Question

Can the spin current in a three-terminal cell be larger than the charge current that drives it?

In a three-terminal spin-orbit-torque cell the write current runs along a heavy-metal channel, and the tunnel junction stands on the channel with its free magnet at the bottom. An electron carries a spin of ħ/2, and I take the spin Hall angle to be below 1. Does it follow that the magnet gets less than ħ/2 for each electron sent through the channel? If it can get more, where do the angular momentum and the energy come from? The cell I have in mind has a β-Ta channel 6 nm thick under an elliptical junction 150 nm long.

Answer

The magnet can get more. The spin Hall angle relates two current densities, and the two currents cross different areas: charge crosses the thin cross-section of the channel, while spin crosses the footprint of the magnet. The seven problems below derive this gain and apply it to your cell.

Problem 1. The limit for a single surface

Electrons with spin up and spin down cross a surface in the same direction, at rates N↑ and N↓. Express their spin current in amperes and compare it with their charge current.

Solution. Let e > 0 be the elementary charge. The charge current has magnitude I = e(N↑ + N↓), and angular momentum crosses at the rate (ħ/2)(N↑ − N↓). We measure spin currents in units of ħ/2e, meaning that this rate is written (ħ/2e)I_s. Then

I_s = e(N↑ − N↓).

Both rates are non-negative, so |I_s| ≤ I. The ratio I_s/I counts the units of ħ/2 delivered per electron.

This bound rests on two premises: both currents are counted on the same surface, and both spin species cross it in the same direction. At the interface between channel and magnet, opposite spins move in opposite directions with no net charge flow, so the bound does not apply there.

Problem 2. The absorbed spin current density

A channel of thickness t_H, width W and conductivity σ fills 0 ≤ z ≤ t_H and carries a current I_c along x. The magnet lies on the face z = t_H. Find the spin current density it absorbs, under these premises:

(a) The state is steady, and we work to first order in the spin Hall angle θ. The magnet carries no charge current, and the channel carries the uniform density j_c = I_c/(W t_H).

(b) The magnet's lateral dimensions are large compared with t_H and with the spin diffusion length λ, so we treat spin transport beneath it as one-dimensional, along z.

(c) The spin Hall effect drives along z a spin current polarised along p, a unit vector parallel or antiparallel to y. We choose p so that θ is positive, and take θ < 1.

(d) The magnetisation is perpendicular to p. The magnet absorbs all the spin that crosses the interface, and the interface has a real spin conductance G > 0 per unit area. No spin leaves through the bottom face.

Solution. Define the spin voltage V_s = (μ↑ − μ↓)/2e, where μ↑ and μ↓ are the electrochemical potentials for spin along and against p. The spin current density j_s has a spin Hall part and a diffusive part, and spin relaxes to the lattice:

j_s = θ j_c − σ dV_s/dz,   (1)

dj_s/dz = −σ V_s/λ².   (2)

Premise (d) gives the boundary conditions j_s(0) = 0 and j_s(t_H) = G V_s(t_H), the second of which fixes our convention for G. Introduce

s = z/λ,   u = t_H/λ,   g = Gλ/σ,   V_s = (θ j_c λ/σ) v(s).

With a prime for d/ds, equation (1) becomes j_s = θ j_c (1 − v′), and equation (2) becomes v″ = v. The bottom condition is v′(0) = 1, so

v = a cosh s + sinh s.

The top condition reads

1 − a sinh u − cosh u = g (a cosh u + sinh u),

which gives

a = (1 − cosh u − g sinh u)/(sinh u + g cosh u).

Insert this in j_s(t_H) = θ j_c g v(u) and use cosh² u − sinh² u = 1:

j_s(t_H) = θ j_c g (cosh u − 1)/(sinh u + g cosh u).

We write the result as j_s(t_H) = θ_eff j_c, with

θ_eff = θ (1 − sech u) g/(g + tanh u).   (3)

The factors 1 − sech u and g/(g + tanh u) both lie between 0 and 1. Hence θ_eff < θ < 1: the absorbed spin current density is smaller than the charge current density.

Problem 3. From densities to currents

The magnet has a footprint of area A lying wholly on the channel. Find the gain K = I_s/I_c, first in general, then for a rectangle and an ellipse of length L along the current and of the same width as the channel.

Solution. By premises (a) and (b), the absorbed density is uniform over the footprint, so I_s = θ_eff j_c A. The charge current is I_c = j_c W t_H. Dividing,

K = θ_eff A/(W t_H).   (4)

For the rectangle A = LW. The width cancels, leaving

I_s = θ_eff (L/t_H) I_c.   (5)

The spin current therefore exceeds the charge current when L > t_H/θ_eff, although θ_eff < 1.

An ellipse with full axes L along the current and w across it has the local width w√(1 − 4x²/L²), with x measured from its centre. Integrating from −L/2 to L/2 gives A = πLw/4. For w = W,

I_s = (π/4) θ_eff (L/t_H) I_c,   (6)

and the gain passes 1 at the length

L₁ = 4t_H/(πθ_eff).   (7)

By equation (4), a channel wider than the magnet multiplies the gain of either shape by w/W.

Problem 4. The source of the angular momentum

Show that the angular momentum absorbed by the magnet is supplied by the lattice of the channel.

Solution. Integrate equation (2) across the thickness, using j_s(0) = 0:

j_s(t_H) = −(σ/λ²) ∫ V_s dz.

The right side is the net rate per unit area at which relaxation passes spin from the lattice to the electrons, in units of ħ/2e. With the solution of Problem 2, the integral of v from s = 0 to u is

a sinh u + cosh u − 1 = −θ_eff/θ,

so the right side equals θ_eff j_c, the absorbed density.

The integral is negative: the magnet removes spin along p and leaves the channel with a net excess of the opposite spin. Relaxation of that excess draws angular momentum along p from the lattice. Each piece of the footprint draws its own share from the same passing current, so I_s grows in proportion to L at fixed I_c and W.

Problem 5. The energy

Compare the power P_s that the spin current carries into the interface with the Joule power P_J in the part of the channel beneath the magnet.

Solution. Passing one up electron into the magnet and taking one down electron back transfers an angular momentum ħ and releases the energy μ↑ − μ↓ = 2eV_s. Such exchanges occur at the rate I_s/2e. With V_s(t_H) = θ_eff j_c/G,

P_s = I_s V_s(t_H) = θ_eff² j_c² A/G.

The volume beneath the magnet is A t_H, so P_J = j_c² A t_H/σ. To leading order in θ the ratio is

P_s/P_J = θ_eff² σ/(G t_H) = θ_eff²/(gu).   (8)

The area has cancelled, so lengthening the magnet raises the current gain and leaves the power ratio unchanged.

To bound the ratio, insert equation (3) and use (g + tanh u)² ≥ 4g tanh u:

P_s/P_J ≤ θ² (1 − sech u)²/(4u tanh u).

Since cosh u − 1 < sinh u, we have 1 − sech u < tanh u, and also tanh u < u. Therefore P_s/P_J < θ²/4 at any gain. The power entering the interface is a fraction of what the current source spends beneath the magnet.

Problem 6. The best thickness

Equations (5) and (6) contain 1/t_H. Does the gain grow without limit as the channel is thinned at fixed θ, λ, σ and G?

Solution. It does not, because θ_eff depends on thickness too. Combining equations (3) and (4),

K = θ [A/(Wλ)] f(u),

f(u) = g (cosh u − 1)/[u (sinh u + g cosh u)].

For u → 0, f approaches zero as u/2. For large u it falls off as g/[(g + 1)u]. Being positive and continuous in between, it has a maximum, at which d(ln f)/du = 0:

coth(u/2) − (cosh u + g sinh u)/(sinh u + g cosh u) = 1/u.   (9)

The best value of u is set by g and is independent of the size and shape of the footprint.

Problem 7. Your cell

Take t_H = 6 nm and an ellipse with a long axis of 150 nm, magnetised along z. Assume a short axis of 50 nm. Represent the β-Ta channel by a model with the assumed parameters θ = 0.15, λ = 2 nm, σ = 5.0 × 10⁵ S/m and G = 1.0 × 10¹⁵ S/m², so that the results are those of this model. For I_c = 0.1 mA, find the gain and the spin current with the long axis along the current. Then turn the ellipse by a right angle, and finally find the best thickness. In each case the channel is as wide as the magnet.

Solution. The dimensionless parameters are u = 3 and g = 4. The thickness factor in equation (3) is 1 − sech u = 0.901, and the interface factor is g/(g + tanh u) = 0.801. Together they give

θ_eff = 0.108.

With the long axis along the current, L = 150 nm and W = 50 nm. The footprint has an area of 5890 nm² and the channel a cross-section of 300 nm², a ratio of 19.6. Equation (6) gives

K = 2.12,   I_s = 0.212 mA.

The charge current density is 3.33 × 10⁷ A/cm², and the magnet receives angular momentum at the rate (ħ/2e)I_s = 6.99 × 10⁻²⁰ N·m. A rectangle of the same length and width would have K = 2.70 by equation (5). By equation (7), the ellipse has a gain above 1 for lengths beyond L₁ = 70.6 nm. The power ratio of equation (8) is 9.75 × 10⁻⁴, below the bound θ²/4 = 0.00562.

With the ellipse turned, L = 50 nm and W = 150 nm, and the gain drops to K = 0.708, which is below 1. The footprint is the same but the channel is wider, so the same spin current now takes I_c = 0.300 mA.

Solving equation (9) numerically gives u = 1.42, a best thickness of 2.84 nm. With the long axis along the current, that thickness lowers θ_eff to 0.0668 and yet raises the gain to 2.77.

Compared with the density ratio θ_eff, which rises with thickness and levels off below θ, the gain K passes through a maximum, as the plot against t_H shows for both orientations of the 150 nm by 50 nm ellipse at fixed θ, λ, σ and G. Both gains peak at t_H = 2.84 nm. With the long axis along the current K exceeds 1 over a wide range of thickness, while the turned ellipse reaches only 0.922.

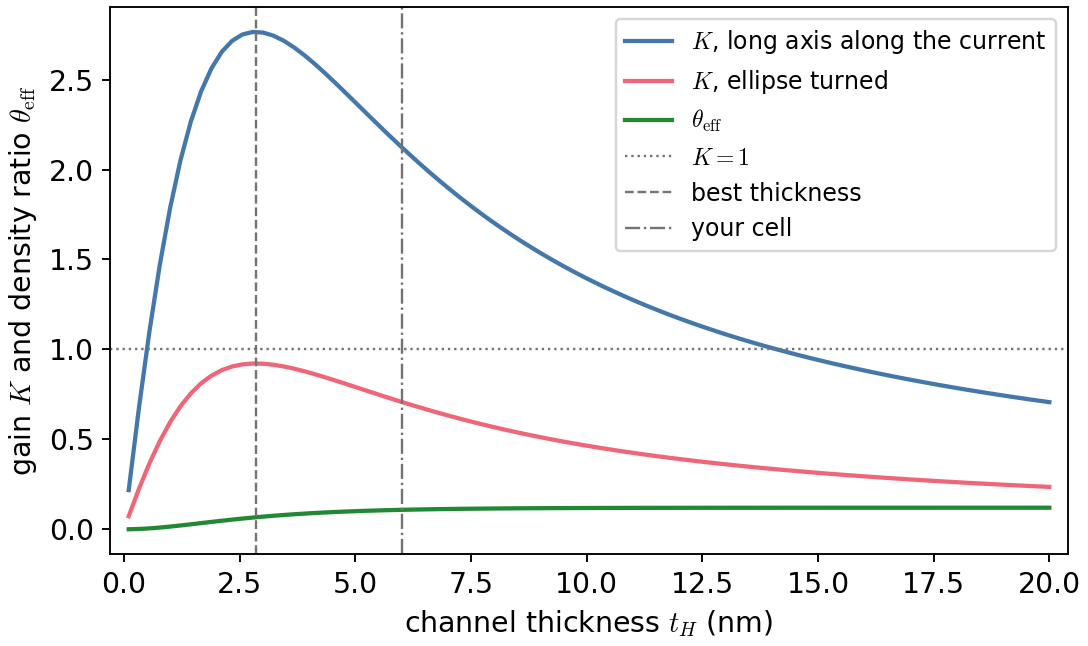

At your thickness of 6 nm, with the 150 nm axis along the current, the model magnet absorbs 2.12 units of ħ/2 for each electron sent through the channel, although θ_eff is 0.108.